# Optimum film thickness for fluorine delivered by ion defluorination

**1. The system and the premises.** A fluorocarbon film covers a flat substrate and is bombarded by ions at normal incidence. The ions break C–F bonds inside the film, and the freed fluorine atoms diffuse until they leave through one of its faces. The quantity sought is the flux $J_s$ of these atoms into the substrate as a function of the film thickness $h$. Fluorine that enters the film from the plasma is not counted in $J_s$.

The depth $z$ is measured from the plasma side, so the film occupies $0\le z\le h$ and the substrate begins at $z=h$. The number density of free fluorine atoms is $c(z)$, which excludes fluorine still bound to carbon. A prime denotes the derivative of a function with respect to its argument. The result holds under six premises.

- **P1, geometry.** The film is a laterally uniform continuum at rest, and its thickness is a parameter held constant in time.
- **P2, source.** Fluorine is freed at the rate $g(z)=g_0e^{-z/L}$ per unit volume. The surface value $g_0$ and the decay length $L$ depend neither on time nor on $h$. The bound fluorine is thus taken to be replenished, and the substrate does not alter the source within the film.
- **P3, transport.** The flux of free fluorine toward the substrate is $j=-Dc'$, with a constant diffusion coefficient $D$.
- **P4, no loss in the volume.** A freed atom is not recaptured inside the film.
- **P5, perfect sinks.** Both faces remove every atom that reaches them, so $c(0)=c(h)=0$.
- **P6, steady state.** The density $c$ does not change with time.

The reduced thickness is written $u=h/L$ throughout.

**2. What $g_0$ stands for.** The constant $g_0$ is a rate per volume, and the flux that goes with it is $g_0L$. Integrating the source over the film gives the number of atoms freed per unit area and time,

$$G=\int_0^h g_0e^{-z/L}\,dz=g_0L\left(1-e^{-u}\right). \tag{1}$$

As $h$ grows, $G$ rises toward $g_0L$. If $\Gamma$ is the ion flux and $Y$ the number of atoms that one ion frees in an infinitely thick film, then

$$g_0L=Y\Gamma . \tag{2}$$

To connect $Y$ with the ion energy $E$, suppose that an ion deposits the energy $(E/L)e^{-z/L}$ per unit depth and that one atom is freed for each amount $W$ of deposited energy, on average. This reproduces P2, with $g_0=\Gamma E/(WL)$ and $Y=E/W$. The fraction $e^{-u}$ of the ion energy is then carried past the film and frees no fluorine in it.

**3. The density profile.** Conservation of free atoms requires $\partial c/\partial t=-\partial j/\partial z+g$, with no loss term because of P4. With P3 and P6 this becomes

$$Dc''=-g_0e^{-z/L}. \tag{3}$$

Two integrations give

$$c=A+Bz-\frac{g_0L^2}{D}e^{-z/L}.$$

The condition $c(0)=0$ fixes $A=g_0L^2/D$. The condition $c(h)=0$ then fixes $B=-(g_0L^2/D)(1-e^{-u})/h$. With the abbreviation $p=(1-e^{-u})/u$, the profile is

$$c(z)=\frac{g_0L^2}{D}\left[1-e^{-z/L}-p\,\frac{z}{L}\right]. \tag{4}$$

The difference of two solutions would be a linear function that vanishes at both faces, so the solution is unique. By (3) the profile is concave, and since it is zero at both faces it is positive between them and has a single peak. Setting $c'=0$ gives $e^{-z/L}=p$, so the depth and height of the peak are

$$z_m=-L\ln p,\qquad c_m=\frac{g_0L^2}{D}\left(1-p+p\ln p\right). \tag{5}$$

**4. A vanishing density at a face still carries a flux.** P5 sets the value of $c$ at the faces, while the flux is set by its slope. From (4),

$$j(z)=-Dc'=g_0L\left(p-e^{-z/L}\right).$$

This is negative above the peak, where the net flow is toward the plasma, and positive below it. The substrate receives $J_s=j(h)=g_0L(p-e^{-u})$. Putting the two terms over a common denominator gives

$$J_s=\frac{g_0L^2}{h}\left[1-\left(1+\frac hL\right)e^{-h/L}\right]=g_0L\,f(u), \tag{6}$$

where

$$f(u)=\frac{1-(1+u)e^{-u}}{u}.$$

The flux lost through the top face, counted positive toward the plasma, is

$$J_t=-j(0)=g_0L\,(1-p). \tag{7}$$

The sum of (6) and (7) is $g_0L(1-e^{-u})=G$, so every freed atom is accounted for.

**5. Why the diffusion coefficient has dropped out.** Take any source $g(z)$, multiply $Dc''=-g$ by $z$ and integrate by parts:

$$\int_0^h z\,g\,dz=-D\left[zc'-c\right]_0^h=-Dh\,c'(h)=hJ_s .$$

The terms in $c$ vanish by P5, and the term $zc'$ vanishes at $z=0$. Hence

$$J_s=\int_0^h \frac{z}{h}\,g(z)\,dz. \tag{8}$$

Inserting the exponential source returns (6), because $\int_0^u xe^{-x}dx=1-(1+u)e^{-u}$.

Equation (8) says that of the atoms freed at depth $z$ the fraction $z/h$ reaches the substrate. The same fraction follows from a thin sheet source at that depth. The density is linear on either side of the sheet, and if its value at the sheet is $c_0$, the fluxes are $Dc_0/z$ toward the plasma and $Dc_0/(h-z)$ toward the substrate. Both contain the factor $Dc_0$, which cancels from the substrate's share and leaves $z/h$. A smaller $D$ therefore raises the stored density (4) in inverse proportion and leaves both outgoing fluxes unchanged.

**6. The substrate receives less than half.** Dividing (6) by (1) gives the delivered share

$$\eta=\frac{J_s}{G}=\frac1u-\frac{1}{e^u-1}. \tag{9}$$

By (8), $\eta$ is the mean depth of release divided by $h$. To compare it with one half, subtract $G/2$ from (8) and pair the points at equal distances $s$ above and below the middle of the film:

$$J_s-\frac G2=\frac1h\int_0^{h/2}s\left[g\!\left(\tfrac h2+s\right)-g\!\left(\tfrac h2-s\right)\right]ds .$$

The bracket is negative for a source that decreases with depth. Thus $\eta<1/2$ at every thickness, and more of the freed fluorine returns to the plasma than enters the substrate.

**7. The two limits, and why a maximum exists.** Expanding $xe^{-x}$ under the integral in comment 5 gives, for a thin film,

$$f(u)=\frac u2-\frac{u^2}{3}+O(u^3),\qquad J_s\simeq\frac{g_0h}{2}.$$

To leading order the source is uniform, the film frees $g_0h$ atoms per unit area and time, and each face takes half. The delivery is limited by the amount of film in which fluorine can be freed.

For a thick film, $uf(u)\to1$ and

$$J_s\simeq\frac{g_0L^2}{h}=g_0L\cdot\frac Lh .$$

By (6), the flux lies below this asymptote by the fraction $(1+u)e^{-u}$. The total release has saturated at $g_0L$, its mean depth is $L$, and the delivered share is $L/h$. The flux therefore falls as $1/h$, although the source at the substrate falls exponentially: diffusion carries atoms to depths far greater than those at which they were freed.

The function $f$ is continuous and positive for $u>0$ and tends to zero at both ends. It must attain a greatest value at some finite thickness.

**8. The condition for the optimum.** Write (8) as $hJ_s=\int_0^h zg\,dz$ and differentiate with respect to $h$. By P2 the integrand does not depend on $h$, so the derivative of the right side is the integrand at the upper limit, $hg(h)$. It follows that

$$\frac{dJ_s}{dh}=g(h)-\frac{J_s}{h}. \tag{10}$$

The first term is a gain. Thickening the film by $dh$ adds a layer next to the substrate, which frees $g(h)\,dh$ atoms per unit area and time and, to first order in $dh$, delivers all of them. The second term is a loss. The substrate has moved away from every layer that was already present, and each share $z/h$ has fallen by the fraction $dh/h$.

The flux is stationary when the two terms balance, $J_s=hg(h)$. For the exponential source this reads

$$\frac{1-(1+u)e^{-u}}{u}=ue^{-u}.$$

Multiplying by $ue^u$ gives $e^u-1-u=u^2$, that is,

$$e^u=1+u+u^2 . \tag{11}$$

Neither $g_0$ nor $D$ appears in (11), so the optimum thickness is a fixed multiple of $L$.

**9. Which root is meant, and why it is a maximum.** Equation (11) is also satisfied by $u=0$. That root was introduced by the multiplication by $u$ and is no stationary point, since $f'(0)=1/2$ by comment 7. To sort out the positive roots, write (10) in reduced form:

$$f'(u)=e^{-u}-\frac{f(u)}{u}=e^{-u}\left[1-S(u)\right], \tag{12}$$

where

$$S(u)=\frac{e^u-1-u}{u^2}=\sum_{n=0}^{\infty}\frac{u^n}{(n+2)!}.$$

All coefficients of the series are positive, so $S$ increases strictly and without bound from $S(0)=1/2$. It passes through 1 once, at a point $u_*$. By (12), $f$ rises for $u<u_*$ and falls for $u>u_*$, which makes $u_*$ the global maximum and excludes any other stationary point.

Since $S(1)=e-2<1$ and $S(2)=(e^2-3)/4>1$, the root lies between 1 and 2. Solving (11) numerically in that interval gives $u_*=$ 1.7933. The optimum thickness $h_*=u_*L$ is therefore 1.79 times the decay length.

The maximum at $u_*$ arises because the delivery $J_s=\eta G$ is the product of a rising and a falling factor, which the figure shows together with $f(u)$ as the thickness is varied at fixed $g_0$ and $L$. The release (1) saturates at $g_0L$, while the share (9) falls steadily from one half. Their product climbs steeply to 0.298 times $g_0L$ at $u_*=$ 1.79 and then declines slowly, as $1/u$ for a thick film.

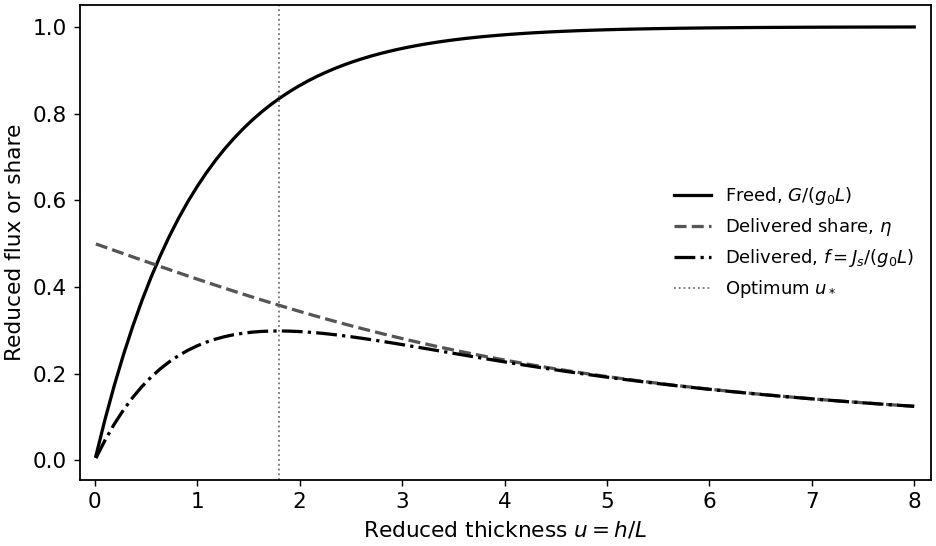

**10. Where the fluorine goes at the optimum.** The balance $J_s=hg(h)$ gives the greatest flux directly:

$$J_{\max}=g_0L\,u_*e^{-u_*}=\frac{u_*}{1+u_*+u_*^2}\,Y\Gamma . \tag{13}$$

By (11), $1-e^{-u_*}=u_*(1+u_*)e^{-u_*}$, so $p=(1+u_*)e^{-u_*}$, and (7) becomes $J_t=g_0L\,u_*^2e^{-u_*}$. Dividing (11) by its left side now gives a budget for the flux $g_0L$ that an infinitely thick film would free:

$$1=e^{-u_*}+u_*e^{-u_*}+u_*^2e^{-u_*}.$$

The first term, 0.166, is the part that is not freed because the film ends at $h_*$. The second, 0.298, is delivered to the substrate. The third, 0.535, returns to the plasma. The three terms on the right of (11) thus stand in the ratio of these three parts. Of the fluorine actually freed, the substrate receives the share $\eta=1/(1+u_*)$, which is 0.358.

**11. How sharp the maximum is.** Differentiating the definition of $S$ gives $S'=(e^u-1)/u^2-2S/u$. At the optimum $S=1$ and $e^{u_*}-1=u_*+u_*^2$, so $S'(u_*)=(u_*-1)/u_*$. Differentiating (12) and using $S=1$ again yields

$$f''(u_*)=-e^{-u_*}\,\frac{u_*-1}{u_*}.$$

Let $\varepsilon=(h-h_*)/h_*$ be the relative departure from the optimum thickness. With $f(u_*)=u_*e^{-u_*}$, Taylor's theorem gives

$$\frac{J_s}{J_{\max}}=1-\frac{u_*-1}{2}\,\varepsilon^2+O(\varepsilon^3). \tag{14}$$

The coefficient $(u_*-1)/2$ equals 0.397. For finite departures the full function (6) is used. Solving $f(u)=\tfrac{9}{10}f(u_*)$ on each side of the maximum shows that the flux stays above nine tenths of its greatest value for $u$ between 1.04 and 2.96. This interval extends farther on the thick side than on the thin side.

**12. What is held fixed.** The maximum was found by varying $h$ at fixed $g_0$ and $L$. If $L$ is varied at fixed $h$ and fixed $g_0$, the integrand of (8) grows with $L$ at every depth, and there is no maximum. If $L$ is varied at fixed $h$ and fixed $Y\Gamma$, then $J_s=Y\Gamma f(h/L)$, and the maximum again lies at $h/L=u_*$. By (13), its height does not depend on $L$.

The optimum is that of a supply of fluorine. A rate of substrate removal proportional to $J_s$ peaks at the same thickness. If the rate is instead $J_s$ times a positive factor whose derivative with respect to $h$ is negative, the product rule shows that it is already falling at $h_*$.

**13. What the perfect sinks contribute.** Replace P5 by first-order removal at the faces, $J_t=k_tc(0)$ and $J_s=k_sc(h)$, with constant removal velocities $k_t$ and $k_s$. Define the lengths $a=D/k_t$ and $b=D/k_s$. The boundary conditions are then $c(0)=ac'(0)$ and $Dc(h)=bJ_s$. Repeat the step of comment 5 with the multiplier $z+a$:

$$\int_0^h(z+a)\,g\,dz=-D\left[(z+a)c'-c\right]_0^h=(h+a+b)\,J_s .$$

The contribution of the top face vanishes by the first condition, and the second condition supplies the term in $b$. Hence

$$J_s=\int_0^h\frac{z+a}{h+a+b}\,g(z)\,dz, \tag{15}$$

which reduces to (8) as $a$ and $b$ tend to zero.

If the top face reflects all atoms, then $a\to\infty$, the weight in (15) tends to 1, and $J_s=G$. This increases with $h$ at every thickness. The falling branch of (6), and with it the optimum, is therefore caused by the escape of fluorine to the plasma.

If the top face is a perfect sink and the substrate is not, then $a=0$. With $\beta=b/L$, equation (15) gives

$$\frac{J_s}{g_0L}=\frac{1-(1+u)e^{-u}}{u+\beta},$$

whose derivative with respect to $u$ is $ue^{-u}\left[\beta-u(S-1)\right]/(u+\beta)^2$. The condition for the optimum becomes $u(S-1)=\beta$, or

$$e^u=1+(1+\beta)u+u^2 . \tag{16}$$

The product $u(S-1)$ is negative for $0<u<u_*$ and rises from zero without bound above $u_*$. There is again a single maximum, and it moves to greater thickness as the substrate becomes less reactive. The slope of $u(S-1)$ at $u_*$ is $u_*-1$, so to first order in $b$ the optimum thickness is $h_*+b/(u_*-1)$. Through $b$ it now depends on $D$.

**14. What the absence of recapture contributes.** Restore P5, and replace P4 by recapture at a constant rate $\nu$ per free atom, so that $Dc''-\nu c=-g$. Define $\lambda=\sqrt{D/\nu}$ and

$$w(z)=\frac{\sinh(z/\lambda)}{\sinh(h/\lambda)} .$$

This function satisfies $Dw''=\nu w$, with $w(0)=0$ and $w(h)=1$. Multiply the equation for $c$ by $w$ and integrate by parts twice. The volume terms in $c$ cancel, and the surviving boundary term gives

$$J_s=\int_0^h w(z)\,g(z)\,dz .$$

Because $w$ is convex, it lies below the chord $z/h$ inside the film. Equation (6) is thus an upper bound on the delivery in the presence of such recapture, and it is recovered as $h/\lambda\to0$.

**15. How soon the steady state is reached.** Under P1 to P5, the difference between a time-dependent density and the profile (4) obeys the diffusion equation without a source and vanishes at both faces. It can be expanded in the modes $\sin(n\pi z/h)$ with $n=1,2,\dots$, each of which decays at the rate $n^2\pi^2D/h^2$. The longest relaxation time is

$$\tau=\frac{h^2}{\pi^2D}. \tag{17}$$

After the ion flux is switched on, the departure from the steady state dies away as $e^{-t/\tau}$ at long times $t$. Premise P6 therefore describes times long compared with $\tau$.

**16. Numerical illustration.** Consider $\mathrm{Ar^+}$ ions of energy $E=$ 100 eV striking a model film that stands for a $\mathrm{C_4F_8}$-derived layer on silicon and obeys P1 to P6. The following parameters are assumed, and the results belong to this model:

- decay length of the source, $L=$ 0.8 nm;
- ion flux, $\Gamma=$ 10¹⁶ cm⁻² s⁻¹;
- mean deposited energy per freed atom, $W=$ 200 eV;
- diffusion coefficient of free fluorine, $D=$ 10⁻¹¹ cm²/s;
- density of bound fluorine, $n_b=$ 4 × 10²² cm⁻³.

The thick-film yield is $Y=E/W=$ 0.50 atoms per ion, and (2) gives $g_0=$ 6.25 × 10²² cm⁻³ s⁻¹. The optimum thickness, which depends on none of the assumed parameters but $L$, is $h_*=$ 1.43 nm. Equations (1), (9) and (6) give the following values, with the optimum in the middle row.

| $h$ (nm) | $u$ | Freed per ion, $G/\Gamma$ | Share $\eta$ | Delivered per ion, $J_s/\Gamma$ |
|---|---|---|---|---|
| 0.5 | 0.625 | 0.232 | 0.448 | 0.104 |
| 1 | 1.25 | 0.357 | 0.398 | 0.142 |
| 1.43 | 1.79 | 0.417 | 0.358 | 0.149 |
| 3 | 3.75 | 0.488 | 0.243 | 0.118 |
| 6 | 7.50 | 0.500 | 0.133 | 0.066 |

Down the table the release rises and the delivered share falls, and their product peaks at $h_*$.

At the optimum, (5) places the peak of the free fluorine at a depth of 0.613 nm, with a density of 7.16 × 10¹⁸ cm⁻³, less than a thousandth of $n_b$. The relaxation time (17) is 0.209 ms. At the top face, where the source is strongest, the time needed to free an amount equal to the bound fluorine is $n_b/g_0=$ 0.640 s, and P2 requires replenishment on this time scale. Less than a thousandth of the bound fluorine is freed during one relaxation time.

By (13), the film of thickness 1.43 nm delivers $J_{\max}=$ 1.49 × 10¹⁵ fluorine atoms per cm² and second to the silicon, while 2.68 × 10¹⁵ atoms per cm² and second return to the plasma. The delivery stays above nine tenths of this maximum for thicknesses from 0.835 nm to 2.37 nm.